# Constant expected cost of composition-rejection event selection

A kinetic Monte Carlo simulation of copper electrodeposition repeats one operation: from a long list of possible atomic events it picks the next one, with a probability proportional to its rate. Composition-rejection selection sorts the events into groups by rate, picks a group, and then picks an event inside it by rejection. This text proves three statements.

1. The method selects each event with the correct probability.
2. If each group spans a factor of two in rate, the expected number of rejection trials per selection is at most two, whatever the number of events.
3. If the range of rates and the number of rates changed by one event are bounded, the whole expected cost per event has a bound that does not contain the number of events.

## Premises and notation

At a given moment the simulated surface offers $N\ge 1$ events with rates $k_1,\dots,k_N$. The premises are:

- **P1, independent clocks.** While the surface stays in its present state, event $i$ has an exponentially distributed waiting time with constant rate $k_i$. The waiting times are independent, and the event with the shortest one happens.
- **P2, bounded rates.** Two positive numbers are known for the whole run such that $k_{\min}\le k_i\le k_{\max}$. Their ratio is $\rho=k_{\max}/k_{\min}$. Impossible events are absent from the list.
- **P3, locality.** One event changes, adds or removes at most $m$ rates, and $m$ does not depend on $N$.
- **P4, unit costs.** An arithmetic operation, a logarithm, a random number and an access to an array element each take a bounded time. Arithmetic is treated as free of rounding, and random numbers are independent and uniform on $[0,1)$.
- **P5, storage.** The arrays are allocated once, before the run, with room for the largest number of events that occurs.

The total rate is $K=\sum_i k_i$.

## Step 1: what the selection has to deliver

Event $i$ happens first, at a time between $t$ and $t+dt$, if its own clock fires in that interval and all others fire later. By independence the probability is

$$
k_i e^{-k_i t}\,dt\prod_{j\ne i}e^{-k_j t}=k_i e^{-Kt}\,dt
=\frac{k_i}{K}\;K e^{-Kt}\,dt .
$$

The last form is a product. Its first factor depends on the event alone and its second on the time alone. Integrating over all times gives

$$
P(i)=\int_0^\infty k_i e^{-Kt}\,dt=\frac{k_i}{K}. \tag{1}
$$

The waiting time therefore has an exponential distribution with mean $1/K$ and is independent of which event happens. A program may draw the time as $-\ln(1-u)/K$ from one random number $u$, and choose the event separately with the probabilities (1). The simulated time advances once per selected event. A rejected trial belongs to the choice of the event, so it does not advance the time.

## Step 2: grouping the rates

Give event $i$ the group index

$$
g(i)=\left\lfloor \log_2\frac{k_i}{k_{\min}}\right\rfloor . \tag{2}
$$

By the definition of the floor function, group $g$ holds the events with

$$
2^{g}k_{\min}\le k_i<2^{g+1}k_{\min}.
$$

With the upper edge $b_g=2^{g+1}k_{\min}$ this reads

$$
\tfrac12\,b_g\le k_i<b_g . \tag{3}
$$

The rates lie between $k_{\min}$ and $k_{\max}$, so the index runs from 0 to $\lfloor\log_2\rho\rfloor$. The number of groups is

$$
G=\lfloor\log_2\rho\rfloor+1\le \log_2\rho+1 . \tag{4}
$$

It grows with the logarithm of the rate ratio and does not contain $N$. Some groups may be empty.

Let group $g$ hold $n_g$ events with the summed rate $K_g$. Then $\sum_g n_g=N$ and $\sum_g K_g=K$.

## Step 3: the algorithm

**Composition.** Draw $v$ uniformly on $[0,K)$. Go through the groups from the fastest to the slowest. If $v<K_g$, choose group $g$; otherwise replace $v$ by $v-K_g$ and go on. This procedure divides the interval $[0,K)$ into consecutive pieces of lengths $K_g$ and finds the piece that contains the original $v$. Group $g$ is therefore chosen with probability $K_g/K$, and an empty group is never chosen.

**Rejection.** Inside the chosen group, repeat the following trial until it succeeds:

1. Pick one of the $n_g$ events with equal probabilities. Call it $j$.
2. Draw $u$ uniformly on $[0,1)$. Accept $j$ if $u\,b_g<k_j$; otherwise reject it.

Since $k_j<b_g$ by (3), the acceptance probability of a picked event $j$ is $k_j/b_g$, a number below one.

## Step 4: the selected event has the correct probability

In one trial, a particular event $i$ of group $g$ is picked and accepted with probability

$$
\frac{1}{n_g}\,\frac{k_i}{b_g}.
$$

Summing over the events of the group gives the probability that a trial succeeds:

$$
a_g=\sum_{i\in g}\frac{k_i}{n_g b_g}=\frac{K_g}{n_g b_g}. \tag{5}
$$

This is the mean rate of the group divided by its upper edge. Event $i$ is delivered at trial $q$ if the first $q-1$ trials fail and trial $q$ accepts $i$. The trials use fresh random numbers, so their probabilities multiply. Adding the cases $q=1,2,\dots$ gives a geometric series:

$$
P(i\mid g)=\sum_{q=1}^{\infty}(1-a_g)^{q-1}\frac{k_i}{n_g b_g}
=\frac{1}{a_g}\,\frac{k_i}{n_g b_g}=\frac{k_i}{K_g}. \tag{6}
$$

The series converges because $0<a_g<1$. Multiplication by the probability of the group yields

$$
P(i)=\frac{K_g}{K}\,\frac{k_i}{K_g}=\frac{k_i}{K},
$$

which is the required result (1). The edge $b_g$ has cancelled. It influences the number of trials and leaves the selected distribution unchanged.

## Step 5: at most two trials on average

Let $Q$ be the number of trials in one selection, including the successful one. Given the group, it has the geometric distribution $P(Q=q\mid g)=a_g(1-a_g)^{q-1}$. To find its mean, differentiate the geometric series $\sum_{q\ge0}x^q=1/(1-x)$ with respect to $x$. This gives $\sum_{q\ge1}q\,x^{q-1}=1/(1-x)^2$ for $|x|<1$. With $x=1-a_g$,

$$
E[Q\mid g]=a_g\,\frac{1}{a_g^2}=\frac{1}{a_g}=\frac{n_g b_g}{K_g}. \tag{7}
$$

Every rate in the group is at least $b_g/2$, so $K_g\ge n_g b_g/2$. Hence $a_g\ge\tfrac12$ and

$$
E[Q\mid g]\le 2 . \tag{8}
$$

The number of events in the group has dropped out. The bound is attained when all rates of the group sit on its lower edge.

The mean over all groups follows by weighting (7) with the group probabilities:

$$
E[Q]=\sum_{g:\,n_g>0}\frac{K_g}{K}\,\frac{n_g b_g}{K_g}
=\frac{1}{K}\sum_g n_g b_g . \tag{9}
$$

The last sum counts the upper edge once for each event. By (3) each such edge is larger than the event's rate and at most twice that rate, so

$$
1<E[Q]\le 2 . \tag{10}
$$

Formula (9) also shows what happens when the simulated area is enlarged without changing its composition. Numerator and denominator grow by the same factor, and the mean number of trials stays as it was.

**Long runs of rejections.** More than $q$ trials are needed if the first $q$ fail. The probability is $(1-a_g)^q\le 2^{-q}$, so long runs are exponentially rare. The variance of the geometric distribution is $(1-a_g)/a_g^2$. This expression decreases as $a_g$ increases, so its largest value on $\tfrac12\le a_g<1$ is 2, taken at $a_g=\tfrac12$.

## Step 6: what rejection costs without groups

Suppose that all events are put into one list and are accepted with probability $k_i/k_{\max}$. The argument of Steps 4 and 5 applies with one group and the edge $k_{\max}$. The selection is again correct, but the mean number of trials is now

$$
E[Q_{\text{one}}]=\frac{N k_{\max}}{K}. \tag{11}
$$

Take one fast event with rate $k_{\max}$ and $N-1$ slow ones with rate $k_{\min}$. Then

$$
E[Q_{\text{one}}]=\frac{N\rho}{N-1+\rho}\;\longrightarrow\;\rho
\qquad (N\to\infty).
$$

The cost of a single list can thus approach the full rate ratio. Grouping replaces this dependence on $\rho$ by the logarithmic number of groups (4).

## Step 7: updating the groups in bounded time

A bounded selection cost would be of little use if the groups had to be rebuilt after each event. The following storage avoids this. Each group has an array of event labels, the count $n_g$ and the sum $K_g$. Each event stores its rate, its group and its position in the group's array.

- **Removal.** Copy the last label of the array into the position of the removed event, correct the stored position of the moved event, reduce $n_g$ by one, and subtract the removed rate from $K_g$ and $K$.
- **Insertion.** Compute the group from (2), write the label behind the last entry, store group and position, increase $n_g$ by one, and add the rate to $K_g$ and $K$.
- **Change of rate.** Remove the event with its old rate and insert it with its new one.

Each action uses a fixed number of operations, independent of $n_g$ and $N$. The order of labels inside a group may change, which does no harm because step 1 of the rejection trial picks all positions with equal probability. By P3 there are at most $m$ such actions per event.

## Step 8: the complete cost bound

Let $S$ be the number of groups inspected in the composition step. With the search from the fastest group downward, group $g$ is found at inspection $G-g$, so

$$
E[S]=\sum_{g=0}^{G-1}(G-g)\frac{K_g}{K}\le G . \tag{12}
$$

Let $c_0$ bound the fixed work per event, including the time step, $c_s$ the work per group inspection, $c_q$ the work per trial and $c_u$ the work per updated rate. Expectations add, so the expected cost $C$ of one event obeys

$$
C\le c_0+c_s E[S]+c_q E[Q]+c_u m
\le c_0+c_s\bigl(\log_2\rho+1\bigr)+2c_q+c_u m . \tag{13}
$$

The right-hand side does not contain $N$. This is the meaning of constant expected cost: $\rho$ and $m$ are held fixed while the number of events grows. The bound holds for each state of the surface, so it also holds after averaging over the states visited. A run of $M$ events has an expected cost of at most $M$ times the bound, plus the initial filling of the arrays.

## Step 9: group widths other than two

Let the groups span a factor $r>1$ instead of two. The same steps with $r$ in place of 2 give at most $r$ expected trials and $\lfloor\ln\rho/\ln r\rfloor+1$ groups. The part of the cost bound that depends on $r$ is

$$
B(r)=c_s\left(1+\frac{\ln\rho}{\ln r}\right)+c_q r .
$$

For $\rho>1$ a larger $r$ lowers the inspection term of this bound and raises the trial term. The derivative is

$$
\frac{dB}{dr}=c_q-\frac{c_s\ln\rho}{r(\ln r)^2}.
$$

For $\rho>1$ the product $r(\ln r)^2$ increases from zero without limit as $r$ grows from 1. The derivative therefore changes sign once, from negative to positive, and $B$ has a single minimum at

$$
r_*(\ln r_*)^2=\frac{c_s}{c_q}\ln\rho . \tag{14}
$$

This width minimises a worst-case bound. The mean cost in a given state follows from (9) and (12), and it depends on how the total rate is distributed over the groups.

## Numerical illustration: copper electrodeposition

Consider a model copper surface at 298 K under a fixed current density of 10 mA/cm². Atoms attach slowly and move quickly along the surface. The model has four classes of events: attachment from the electrolyte, hops on terraces, hops along step edges, and hops from kinks onto terraces.

**Attachment.** The model assumes a site density $n_s$ of 1.5 × 10¹⁵ cm⁻², one attachment event per site, equal rates at all sites and two electrons per deposited atom. The surface hops transfer no charge. Dividing the current density $J$ by the charge per atom and by the site density gives the rate per site:

$$
k_{\text{att}}=\frac{J}{2e\,n_s}.
$$

**Surface hops.** The model assumes the Arrhenius form

$$
k=\nu\exp\left(-\frac{E}{k_BT}\right),\qquad \nu=\frac{k_B\Theta_D}{h},
$$

where the attempt rate $\nu$ is set equal to the Debye frequency. The compiled Debye temperature $\Theta_D$ of copper is 343 K (Wikipedia), which gives $\nu$ = 7.15 × 10¹² s⁻¹. The barriers $E$ and the numbers of events in the table are assumed. The rates and all results below belong to this model.

Attachment is the slowest class and terrace hopping the fastest, so their rates serve as $k_{\min}$ and $k_{\max}$. The group follows from (2), the acceptance probability from (5), and the share of selections from (1).

| Event class | Assumed barrier (eV) | Assumed number of events | Rate (s⁻¹) | Group $g$ | Acceptance probability | Share of selections (%) |
|---|---|---|---|---|---|---|
| Terrace hop | 0.40 | 800 | 1.23 × 10⁶ | 15 | 0.901 | 91.3 |
| Edge hop | 0.46 | 600 | 1.19 × 10⁵ | 12 | 0.697 | 6.62 |
| Kink-to-terrace hop | 0.60 | 2000 | 509 | 4 | 0.765 | 0.0947 |
| Attachment | none | 10⁶ | 20.8 | 0 | 0.500 | 1.93 |

The rate ratio is $\rho$ = 5.90 × 10⁴, and (4) gives 16 groups, of which four are occupied. The total rate is 1.08 × 10⁹ s⁻¹, so the mean time step is 0.930 ns.

Equation (9) gives a mean of 1.15 trials per selection, below the bound of two. The attachments sit on the lower edge of their group and need two trials on average, but most selections are terrace hops, which are accepted more readily. Equation (12) gives a mean of 1.50 group inspections, because the search begins with the fastest group. A single list would need 1150 trials by (11): nearly all its picks would be slow attachments, tested against the rate of a terrace hop.

Now enlarge the surface to an assumed 10⁸ sites while the numbers of surface hops stay the same. The mean with groups becomes 1.71 trials, still below two. For the single list it becomes 3.92 × 10⁴.

How does the mean number of rejection trials change as attachment sites are added? The plot compares the two methods at 298 K and 10 mA/cm², with the numbers of terrace, edge and kink-to-terrace hops held at 800, 600 and 2000. The single list climbs towards the rate ratio $\rho$, while the mean with groups rises only slightly and stays below two.

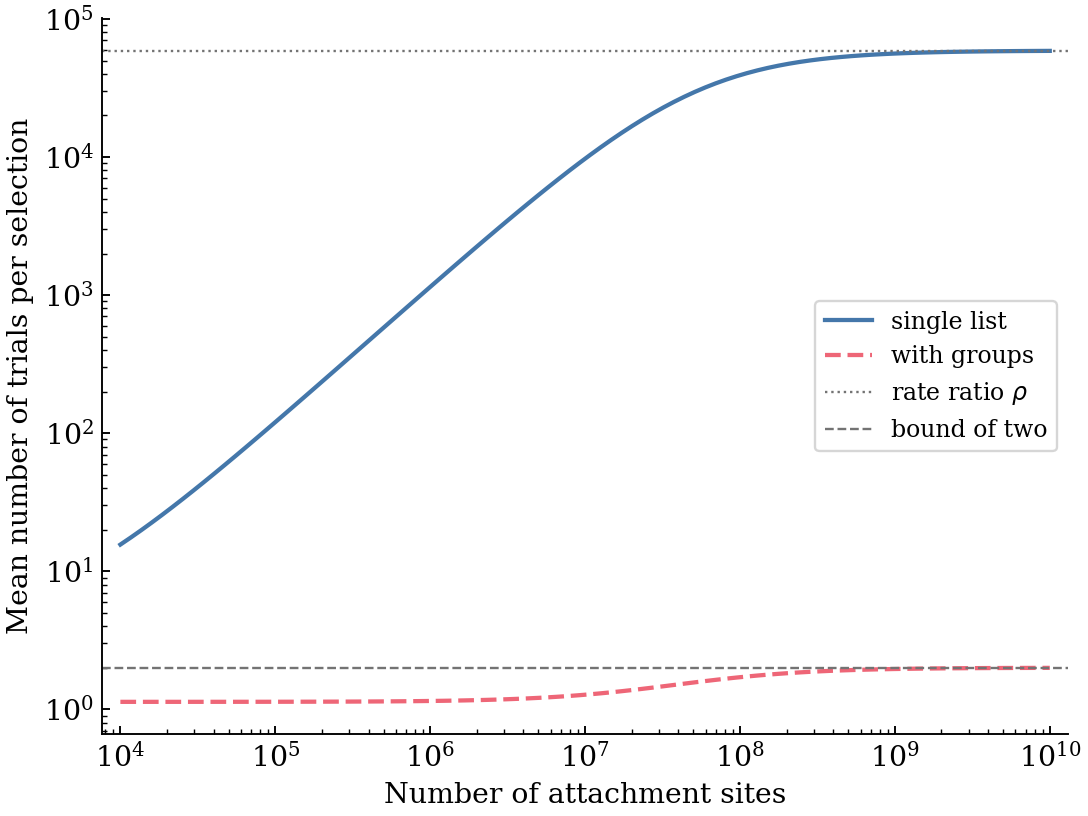

For equal costs $c_s=c_q$, equation (14) gives the width $r_*$ = 4.65. The worst-case bound $B/c_q$ is 18.8 at a width of two and 12.8 at $r_*$. In the first surface state of this model, the mean number of inspections plus trials at a width of two is 2.65, which lies below both bounds.